\section{Information loss from one-bit oversampling}

A pixel that reports whether any electron arrived, and not how many, can still measure an exposure if the exposure is divided into many short samples. Each sample that reads one then leaves its electron number unknown, which costs information. This section derives the resulting increase in the smallest attainable variance.

\subsection{Premises and conventions}

Let $A>0$ be the exposure, defined as the mean total number of photoelectrons collected by the pixel. It is the one unknown parameter. The exposure is spread evenly over $K$ samples, where $K$ is known, and we write
\begin{equation}
x=\frac{A}{K}
\end{equation}
for the mean number of electrons per sample. The premises are:
\begin{enumerate}
\item The electron numbers $n_1,\dots,n_K$ are independent Poisson variables, each of mean $x$.
\item The pixel is emptied between samples, and no exposure is lost in doing so.
\item Sample $k$ yields the bit $b_k=1$ if $n_k\ge 1$ and $b_k=0$ if $n_k=0$. There are no dark electrons and no read errors.
\end{enumerate}
The reference is an ideal counter that records the total $M=\sum_k n_k$. As a sum of independent Poisson variables, $M$ is Poisson with mean $A$.

For data with probability $P(\text{data};A)$, the score $S$ and the Fisher information $I$ are
\begin{equation}
S=\frac{\partial \ln P}{\partial A},\qquad I(A)=\mathrm{E}[S^2],
\end{equation}
with $K$ held fixed in the derivative. Since the probabilities sum to one, $\mathrm{E}[S]=\sum \partial P/\partial A=0$, so $I$ is also the variance of $S$.

\subsection{The variance bound}

No estimator $T$ formed from the $K$ bits can be unbiased for every $A>0$. The possible bit strings are finite in number, so a finite-valued $T$ has a largest magnitude, and its mean cannot exceed that magnitude, whereas $A$ is unbounded. The bound is therefore stated for estimators that are locally unbiased at the exposure $A$ considered, which means that
\begin{equation}
\mathrm{E}[T]=A,\qquad \frac{\partial}{\partial A}\mathrm{E}[T]=1
\label{eq:local}
\end{equation}
hold at that point, with $T$ itself kept fixed as a function of the data during differentiation.

For the bits, $\mathrm{E}[T]$ is a finite sum and can be differentiated term by term. For the ideal counter it is $e^{-A}$ times a power series in $A$, which can be differentiated term by term inside its interval of convergence; we assume that $A$ lies inside it and that $T$ has finite variance. In both cases
\begin{equation}
1=\sum T\,\frac{\partial P}{\partial A}=\mathrm{E}[TS]=\mathrm{E}[(T-A)S],
\end{equation}
where the last step uses $\mathrm{E}[S]=0$. The Cauchy--Schwarz inequality gives $1\le \mathrm{Var}(T)\,I(A)$, hence the Cram\'er--Rao bound
\begin{equation}
\mathrm{Var}(T)\ge\frac{1}{I(A)} .
\label{eq:crb}
\end{equation}

\subsection{Ideal counting}

For the total count, $\ln P=-A+M\ln A-\ln M!$, so
\begin{equation}
S_M=\frac{M}{A}-1,\qquad I_M=\frac{\mathrm{Var}(M)}{A^2}=\frac{1}{A}.
\label{eq:ideal}
\end{equation}
The bound is the variance $A$. The estimator $T=M$ attains it, because $M$ has mean $A$ and variance $A$.

\subsection{Counting with bits}

A sample gives a one with probability
\begin{equation}
p=1-e^{-x},
\end{equation}
and a zero with probability $1-p=e^{-x}$. Let $N=\sum_k b_k$ be the number of ones. By independence, a particular string of bits has
\begin{equation}
\ln P=N\ln(1-e^{-x})-(K-N)x .
\end{equation}
Because $\partial x/\partial A=1/K$, the score is
\begin{equation}
S_b=\frac{N}{K}\,\frac{e^{-x}}{1-e^{-x}}-\frac{K-N}{K}
=\frac{N}{K}\left(\frac{1-p}{p}+1\right)-1
=\frac{N}{Kp}-1 .
\label{eq:score}
\end{equation}
The number $N$ is binomial, with variance $Kp(1-p)$. Therefore
\begin{equation}
I_b=\frac{Kp(1-p)}{K^2p^2}=\frac{1-p}{Kp}
=\frac{e^{-x}}{K(1-e^{-x})}=\frac{1}{K(e^{x}-1)} .
\end{equation}
With \eqref{eq:crb}, the smallest variance permitted by the bits is
\begin{equation}
\boxed{\,V_b=\frac{1}{I_b}=K\left(e^{A/K}-1\right)\,}
\label{eq:vb}
\end{equation}

This value is attained. Fix a working point $A_0$, let $x_0=A_0/K$ and $p_0=1-e^{-x_0}$, and take
\begin{equation}
T_0=A_0+e^{x_0}(N-Kp_0).
\end{equation}
Since $\mathrm{E}[N]=K(1-e^{-A/K})$ has derivative $e^{-A/K}$, the estimator $T_0$ satisfies both conditions in \eqref{eq:local} at $A=A_0$. Its variance there is
\begin{equation}
e^{2x_0}Kp_0(1-p_0)=e^{2x_0}K(1-e^{-x_0})e^{-x_0}=K(e^{x_0}-1),
\end{equation}
which equals \eqref{eq:vb} at $A_0$.

\subsection{The excess factor and its origin}

Dividing \eqref{eq:vb} by the ideal variance $A$ gives the excess factor
\begin{equation}
F=\frac{V_b}{A}=\frac{K}{A}\left(e^{A/K}-1\right)=\frac{e^x-1}{x}
=1+\frac{x}{2}+\sum_{j=2}^{\infty}\frac{x^j}{(j+1)!}.
\label{eq:F}
\end{equation}
All coefficients are positive. Thus $F>1$ for every $x>0$, and at fixed $A$ the factor falls towards one as $K$ grows. To bound the terms beyond the linear one, set $j=m+2$ and use $(m+3)!\ge 3!\,m!$:
\begin{equation}
0<F-\left(1+\frac{x}{2}\right)\le\frac{x^2}{6}\sum_{m=0}^{\infty}\frac{x^m}{m!}=\frac{x^2e^x}{6}.
\label{eq:rem}
\end{equation}
At fixed $A$ the right-hand side vanishes as $1/K^2$ for $K\to\infty$, so $F=1+x/2+O(K^{-2})$.

The excess factor starts out along its linear form and then climbs ever further above it as the samples fill: at $x=2$ it has reached 3.19, where the linear form gives only 2. Plotted against the mean number $x$ of electrons per sample are $F$ from \eqref{eq:F}, the linear form $1+x/2$ and the value $F=1$ of ideal counting. Since $A$ and $K$ enter $F$ only through $x$, the curve holds for every exposure and every number of samples.

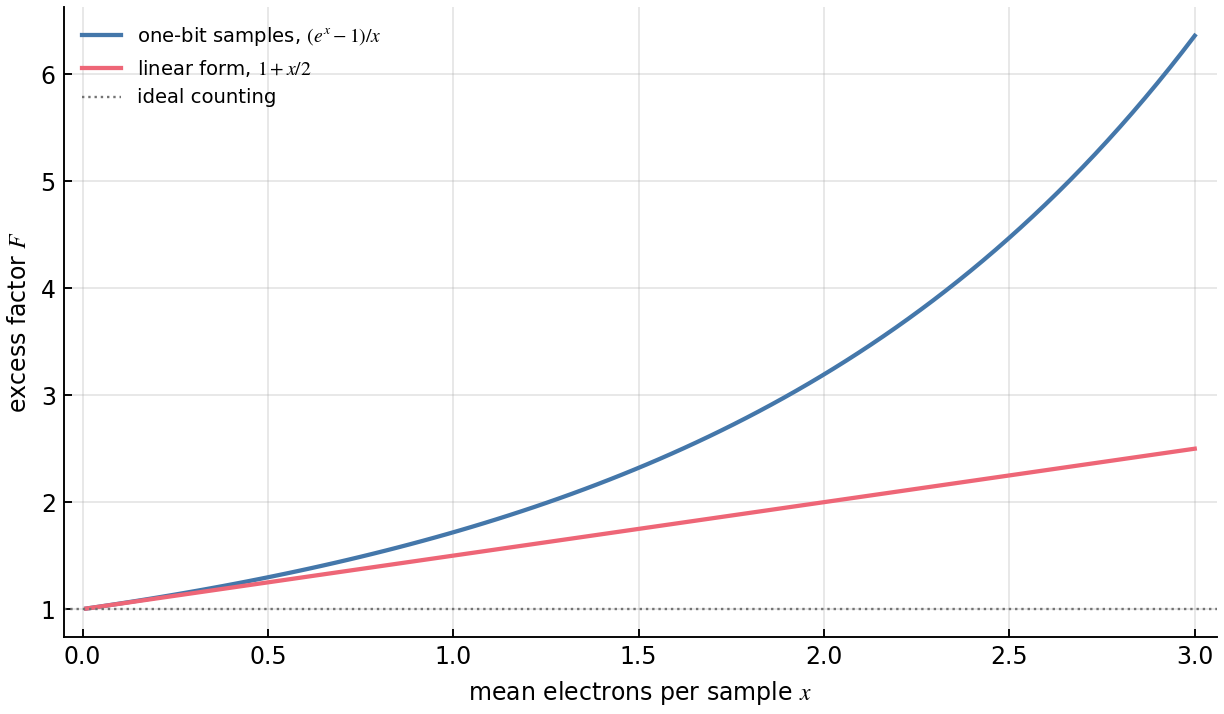

The fraction of the information that the bits retain is
\begin{equation}
\eta=\frac{I_b}{I_M}=\frac{1}{F}=\frac{x}{e^x-1}.
\end{equation}
The missing part can be traced to the unknown electron numbers in samples that read one. Given $b_k=0$, the number $n_k$ is zero. Given $b_k=1$, it has the Poisson probabilities for $n_k\ge1$ divided by $p$, so
\begin{equation}
\mathrm{E}[n_k|1]=\frac{x}{p},\qquad
\mathrm{Var}(n_k|1)=\frac{x+x^2}{p}-\frac{x^2}{p^2}.
\end{equation}
Consequently $\mathrm{E}[M|b]=Nx/p$, and \eqref{eq:score} can be written as $S_b=\mathrm{E}[M|b]/A-1$. The law of total variance, $\mathrm{Var}(M)=\mathrm{Var}(\mathrm{E}[M|b])+\mathrm{E}[\mathrm{Var}(M|b)]$, becomes after division by $A^2$
\begin{equation}
I_M=I_b+\frac{\mathrm{E}[\mathrm{Var}(M|b)]}{A^2}.
\end{equation}
On average $Kp$ samples read one, and $A=Kx$. The lost information is therefore
\begin{equation}
I_M-I_b=\frac{Kp}{K^2x^2}\left(\frac{x+x^2}{p}-\frac{x^2}{p^2}\right)
=\frac{1}{K}\left(\frac1x+1-\frac1p\right)
=\frac1A-\frac{1}{K(e^x-1)},
\end{equation}
where $1/p-1=1/(e^x-1)$ was used. This agrees with the separate results for $I_M$ and $I_b$: the loss is the variance of the electron number that remains after the bits are known, divided by $A^2$.

\subsection{Numerical illustration}

Consider an exposure of $A=$ 1000 electrons spread over $K=$ 4096 bits. The mean per sample is $x=$ 0.2441, a sample reads one with probability $p=$ 0.2166, and the mean number of ones is $Kp=$ 887.3.

Equation \eqref{eq:vb} gives $V_b=$ 1132.6 electrons squared, against 1000 electrons squared for ideal counting. The corresponding standard deviations are 33.65 and 31.62 electrons. The excess factor is $F=$ 1.1326, while the linear form $1+x/2$ gives 1.1221. Their difference, 0.0106, lies below the bound 0.0127 from \eqref{eq:rem}. The bits retain 88.3\,\% of the Fisher information and lose 11.7\,\%.